# Optical depth of an Al–Kr gap from two Monte Carlo tallies

## The data

I have the tallies of two independent Monte Carlo runs for Al atoms sputtered from a plane target into Kr. Both estimate the probability $P$ that an emitted atom reaches the substrate without a collision. The tallies were made for this exercise and are rounded as data are. The settings, which I take as free of error, are the pressure $p$ = 0.8 Pa, the gas temperature $T$ = 300 K and the gap $d$ = 80 mm. Each run has $N$ = 10⁶ independent histories.

| Run | Quantity reported | Value | Rounding step |
|---|---|---|---|
| A, hit-or-miss | number of arrivals $K$ | 5571 | none |
| B, survival weighting | mean score $m_1$ | 0.005527 | $q_1$ = 10⁻⁶ |
| B, survival weighting | mean squared score $m_2$ | 6.244 × 10⁻⁵ | $q_2$ = 10⁻⁸ |

From these I want the optical depth, the emission law and the collision cross-section, with their standard errors, and the factor by which the weighting lowers the variance.

## The model

I take target and substrate as infinite parallel planes and the Kr as a uniform ideal gas. An Al atom flies straight until its first collision, which occurs with constant probability $1/\lambda$ per unit length. One effective cross-section $\sigma$ serves for all atoms, so the optical depth is

$$t=\frac{d}{\lambda}=\frac{p\,\sigma d}{k_BT}.$$

The value I infer for $\sigma$ belongs to this model and is no measured property of the Al–Kr pair.

I measure $\theta$ from the target normal and write $\mu=\cos\theta$. The emitted flux per solid angle is proportional to $\cos^\nu\theta$, with unknown $\nu>-1$; cosine emission is $\nu=1$. Since $d\Omega=2\pi\,d\mu$, the normalised density of directions on $0<\mu\le1$ is $f(\mu)=(\nu+1)\mu^\nu$.

An atom with direction $\mu$ must cover the distance $d/\mu$, so it survives with probability $w=e^{-t/\mu}$. The substitution $s=1/\mu$ gives the moments of $w$:

$$M_k=\int_0^1 f(\mu)\,e^{-kt/\mu}\,d\mu=(\nu+1)E_{\nu+2}(kt),\qquad E_n(x)=\int_1^\infty s^{-n}e^{-xs}\,ds .$$

The collisionless fraction is $P=M_1$.

## Variances of the two scores

A history of run A draws $\mu$ and an exponentially distributed free path. It scores $X=1$ if that path exceeds $d/\mu$ and $X=0$ otherwise. The mean of $X$ is $P$, and because $X^2=X$ its variance is

$$V_A=P(1-P).$$

A history of run B draws $\mu$ and scores $w$ itself. Its mean is again $P$, and its variance is $V_B=M_2-P^2$. For cosine emission,

$$P=2E_3(t),\qquad V_B=2E_3(2t)-P^2 .$$

Subtracting, I find

$$V_A-V_B=M_1-M_2=\int_0^1 f(\mu)\,w(1-w)\,d\mu .$$

For every $t>0$ we have $0<w<1$, so the integral is positive and weighting has the smaller variance. The factor $w(1-w)$ is the variance of $X$ at fixed direction: weighting removes the noise of the free path and keeps that of the direction.

I can also bound the gain $G=V_A/V_B$. For $\mu<1$ the score obeys $w<e^{-t}$, hence $M_2<e^{-t}P$ and $0<V_B<P(e^{-t}-P)$. It follows that

$$G>e^{t}\,\frac{1-P}{1-e^{t}P}>e^{t}\qquad(t>0).$$

## Solving for depth and exponent

All moments of $X$ equal $P$, so run A supplies one equation and cannot separate $t$ from $\nu$. Run B supplies two, $M_1(t,\nu)=m_1$ and $M_2(t,\nu)=m_2$.

Let $\langle\cdot\rangle_k$ denote the average over $\mu$ with the normalised weight $f w^k/M_k$. Differentiating under the integral gives

$$a_k=\frac{\partial\ln M_k}{\partial t}=-k\left\langle\frac1\mu\right\rangle_k,\qquad b_k=\frac{\partial\ln M_k}{\partial\nu}=\frac{1}{\nu+1}+\langle\ln\mu\rangle_k .$$

To first order, changes $\varepsilon_k$ in $\ln M_k$ and changes in the parameters are related by $\varepsilon_k=a_k\Delta t+b_k\Delta\nu$. With $D=a_1b_2-a_2b_1$, the solution is

$$\Delta t=\frac{b_2\varepsilon_1-b_1\varepsilon_2}{D},\qquad \Delta\nu=\frac{a_1\varepsilon_2-a_2\varepsilon_1}{D}.\tag{1}$$

Setting $\varepsilon_k=\ln(m_k/M_k)$ turns (1) into a Newton step. I start from the trial value $\nu=1$ and the root of $2E_3(t)=m_1$. Two steps reproduce both tallies to all their figures, at $t$ = 3.99957 and $\nu$ = 1.0008. The coefficients there are:

| $k$ | $a_k$ | $b_k$ |
|---|---|---|
| 1 | −1.158 | 0.3616 |
| 2 | −2.190 | 0.4127 |

The determinant is $D$ = 0.314. It is nonzero, so by the inverse function theorem the solution is locally unique.

## How the errors carry through

Now I read $\varepsilon_k$ as the relative error of $m_k$. Both tallies come from the same histories, so their errors are correlated. A single history gives $w^j$ and $w^k$ the covariance $M_{j+k}-M_jM_k$, and averaging over $N$ independent histories divides this by $N$. I treat each rounding as an independent error, uniform over one step, with variance $q_k^2/12$. The covariance matrix of the $\varepsilon_k$ is then

$$S_{jk}=\frac1N\left(\frac{M_{j+k}}{M_jM_k}-1\right)+\delta_{jk}\,\frac{q_k^2}{12M_k^2}.$$

I evaluate the moments up to $M_4$ at the fitted parameters. The relative standard errors are 0.102 % for $m_1$ and 0.144 % for $m_2$, and the correlation coefficient $S_{12}/\sqrt{S_{11}S_{22}}$ is 0.956.

Squaring (1) and averaging gives the standard errors $u_t$ and $u_\nu$:

$$u_t^2=\frac{b_2^2S_{11}-2b_1b_2S_{12}+b_1^2S_{22}}{D^2},\qquad u_\nu^2=\frac{a_2^2S_{11}-2a_1a_2S_{12}+a_1^2S_{22}}{D^2}.$$

The cross term in $u_t^2$ is negative, so the two errors partly cancel. Dropping it would overstate $u_t$ by a factor of 3.9. To check the linearisation, I raise $t$ by $u_t$, lower $\nu$ by $u_\nu$ and recompute both moments; equation (1) recovers both shifts, giving $\Delta t/u_t$ = 1.000 and $\Delta\nu/u_\nu$ = -1.001.

Because $\lambda=d/t$ and $\sigma=tk_BT/(pd)$, both have the relative error $u_t/t$ to first order. The inferred parameters are:

| Parameter | Value | Standard error |
|---|---|---|
| optical depth $t$ | 3.99957 | 0.00054 |
| emission exponent $\nu$ | 1.0008 | 0.0026 |
| mean free path $\lambda$ (mm) | 20.0022 | 0.0027 |
| cross-section $\sigma$ (Å²) | 25.8844 | 0.0035 |

The exponent lies within one standard error of 1, so the tallies are consistent with cosine emission.

## What the weighting gains

To compare the two scores on equal terms, I now fix $\nu=1$ and use the mean of each run alone. The function $2E_3(t)$ falls strictly from 1 to 0, with slope $-2E_2(t)$, so each mean determines one depth. A score of variance $V$ gives the mean a sampling error $\sqrt{V/N}$, and the depth a sampling error

$$u=\frac{\sqrt{V/N}}{2E_2(t)}.$$

Solving $2E_3(t_A)=K/N$ and $2E_3(t_B)=m_1$, and evaluating both errors at $t_B$, I obtain:

| Run | Variance per history | Depth | Sampling error |
|---|---|---|---|
| A | 0.00550 | $t_A$ = 3.992 | $u_A$ = 0.012 |
| B | 3.19 × 10⁻⁵ | $t_B$ = 3.99933 | $u_B$ = 0.00088 |

The two depths differ by less than $u_A$. The joint fit's $u_t$ is smaller still than $u_B$, because that fit also uses $m_2$, whose error partly cancels that of $m_1$.

At $t_B$ the variance gain is

$$G=\frac{2E_3(t)\,[1-2E_3(t)]}{2E_3(2t)-4E_3(t)^2},$$

which equals 172 and exceeds the bound $e^t$ = 54.6. The tallies give it directly as $(K/N)(1-K/N)/(m_2-m_1^2)$ = 174, which differs from $G$ by 0.8 %.

The plot below shows $G$ and its two lower bounds against the optical depth for cosine emission, $\nu=1$, with $t_B$ marked. The gain stays above both bounds throughout. It passes through a shallow minimum at a depth below 1 and then grows roughly exponentially, so weighting saves more histories the more opaque the gap becomes.

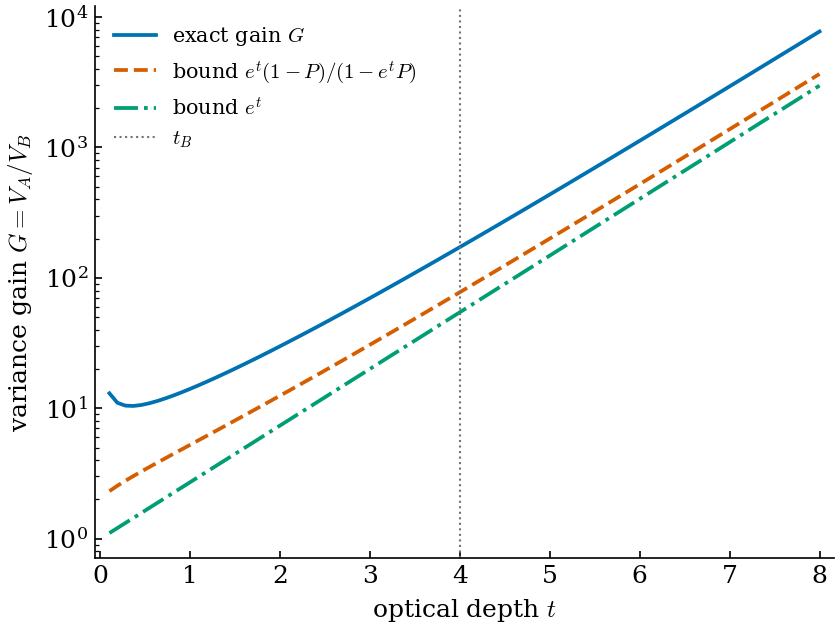

The slope $2E_2(t)$ is common to both runs, so $u_A/u_B=\sqrt G$ = 13.1. To fix the optical depth as closely as the mean of run B does, hit-or-miss scoring would need $GN$ = 1.7 × 10⁸ histories.